# Line spacing and line strength in the Kα doublet

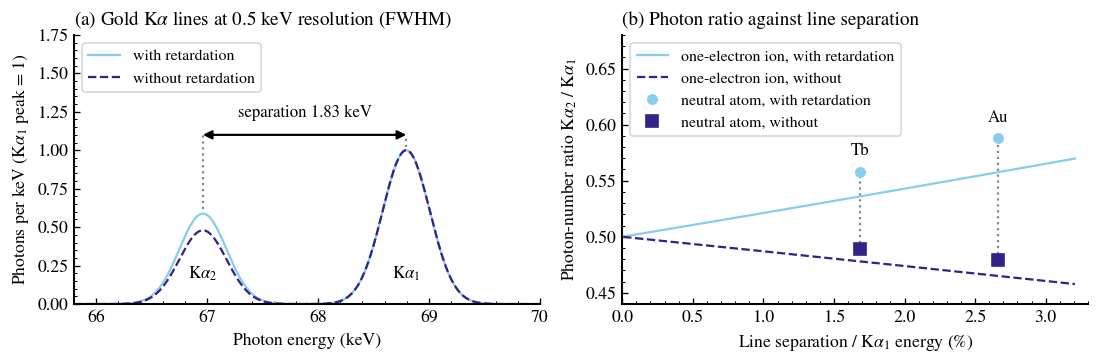

An X-ray spectrum offers two kinds of measurement. The position of a line comes from an energy calibration; its strength comes from counting photons. For the Kα doublet, the two are linked.

Both lines arise when a 2p electron fills a hole in the 1s shell. Kα₁ starts from the 2p$_{3/2}$ level, which holds four electrons, and Kα₂ from 2p$_{1/2}$, which holds two. All six compete for the hole, so the photon ratio $T$ = Kα₂/Kα₁ equals the ratio of the two levels' total decay rates. If every 2p electron had the same rate, $T$ would be 1/2. In panel (b), both curves start from this value at zero separation.

The curves take the rate per electron from the Dirac equation for ions with a single electron, then weight the levels 2:4, as in a full shell. (A lone electron has no competitors, so photon counts from real ions would depend on how the levels were populated.) Moving to the right means increasing the nuclear charge $Z$. Let $s$ be the line separation divided by the Kα₁ energy $E$. To leading order,

$$s=\frac{(Z\alpha)^2}{12},\qquad \frac{E}{mc^2}=\frac{3}{8}(Z\alpha)^2=4.5\,s,$$

where $\alpha\approx1/137$ and $mc^2=511$ keV is the electron's rest energy. A measured separation therefore fixes the size of relativistic effects, including those that change the decay rates.

**The loss.** Follow the dashed curve to $s=3\%$. It has fallen from 0.50 to about 0.46, a loss of 8%, or roughly $2.7\,s$. Kα₂ has the lower frequency, and dipole emission grows as the cube of the frequency. That alone would cost $3\,s$; slightly different dipole integrals return a little.

**The gain.** The dashed curve treats the light wave as having the same phase everywhere in the atom. This is a calculational device: in a real atom the phase varies from place to place, an effect called *retardation*. The electron's spin then feels the wave's magnetic field in a way that strengthens emission from 2p$_{1/2}$ and weakens it from 2p$_{3/2}$. To leading order, retardation raises the ratio by the fraction

$$\frac{3}{2}\,\frac{E}{mc^2}=\frac{3}{2}\times4.5\,s\approx6.8\,s .$$

**The balance.** Gain minus loss is about $4.1\,s$, so

$$T\approx\tfrac12\,(1+4.1\,s).$$

Each percent of separation raises $T$ by about four percent. At $s=3\%$ the formula gives 0.56; compare this with the solid curve there. The nuclear charge has dropped out, leaving a relation between line spacing and relative decay rates. In an atom with a full 2p shell, those rates show up as counts.

## From an ion to a gold atom

Panel (a) shows both quantities for neutral gold, calculated with a model in which each electron moves in an average field. The separation gives $s=1.83/68.8=2.7\%$. Since the two peaks are drawn with the same width, their heights are in the same ratio as their areas, so the height of the solid Kα₂ peak is $T$ itself. Read it, then find the point with these two coordinates in panel (b). You arrive at the light-blue circle marked Au.

The one-electron formula gives only 0.55 at this separation, and the circle lies clearly higher. The markers show where the excess comes from. First, the dark square, calculated without retardation, already lies above the dashed curve: the other electrons have altered the dipole integrals. Second, the dotted line from square to circle is longer than the gap between the two curves at the same separation. In neutral gold,

$$\frac{E}{mc^2}=\frac{68.8}{511}=0.135,$$

which is about $5\,s$ instead of $4.5\,s$. For a given separation the atom emits a more energetic photon than the ion does, and so gains more from retardation. On the figure, the two contributions to the excess are of similar size.

Terbium shows the same pattern at a smaller separation. The link between spacing and strength thus survives in these two atoms, but screening by the other electrons changes its slope. To test it in the laboratory, the counts must first be corrected for absorption and detector efficiency, which can differ between the two lines. The model also leaves out the response of the other electrons to the 1s hole, so small disagreements with experiment need not come from retardation.